# When axial strain is enough

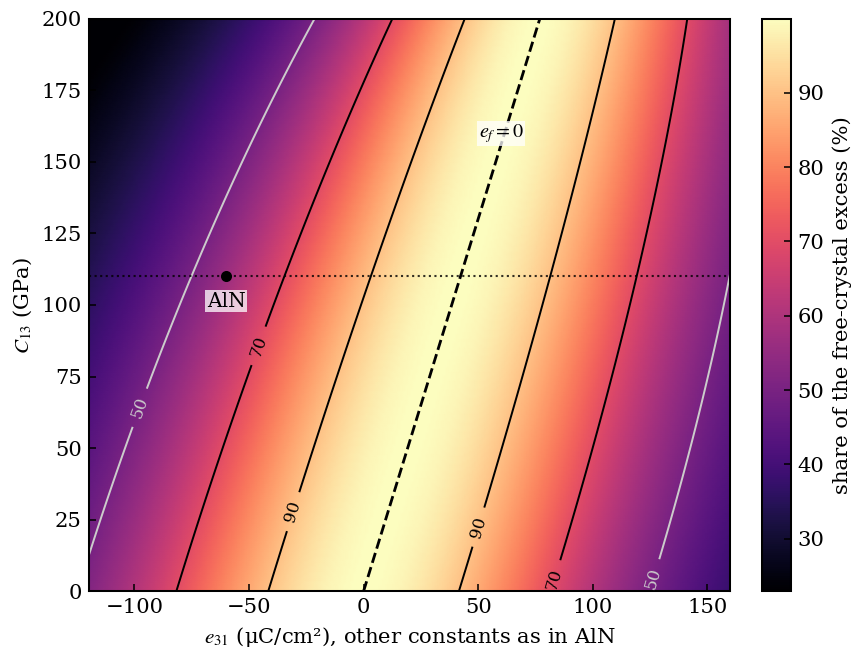

A piezoelectric crystal free to deform has a higher permittivity than one held at fixed strain. For a field along the polar axis, a simple formula estimates this excess as $e_{33}^2/(\varepsilon_0C_{33})$, counting axial strain only. The map shows the share it captures in linear, static theory. Its constants are rough values for AlN; away from the dot, the crystals are hypothetical.

**1. Is the formula good enough for free AlN?**

Only for a rough estimate. The dot lies between the 50 and 70 contours, so the formula misses more than 30% of the excess, but less than half.

**2. Keep $C_{13}=110$ GPa. Which $e_{31}$ values keep the error within 10%?**

Follow the dotted line between the two 90 contours: from about 3 to 81 μC/cm². Reversing the sign of AlN's $e_{31}$, at unchanged size, would carry the dot into this range.

**3. Why does the sign matter?**

Stretching the crystal sideways brings charge directly through $e_{31}$. It also thins the crystal along its axis, which brings charge through $e_{33}$. The sum, per unit sideways strain, is

$$e_f=e_{31}-\frac{e_{33}C_{13}}{C_{33}}.$$

A positive $e_{31}$ can cancel the second term. On the dashed line it does so exactly: the field then drives no sideways strain, and the simple formula is exact within this theory. In AlN both terms are negative and add up.

**4. Why does the 90% band narrow towards the top?**

The missing part of the excess is $2e_f^2/(\varepsilon_0M)$, where

$$M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}$$

is the sideways stiffness with the axis free to relax. A fixed share means a fixed $e_f^2/M$, so the band's width varies as $\sqrt M$. From bottom to top, $M$ falls from 540 to 335 GPa, and the width should shrink by $\sqrt{335/540}=0.79$. At the bottom it is about 83 μC/cm², which predicts 66 at the top. Check this between the 90 contours on the upper edge.

The 10% range is therefore $|e_f|\lesssim42$ μC/cm² at $C_{13}=0$, tightening to about 33 at 200 GPa.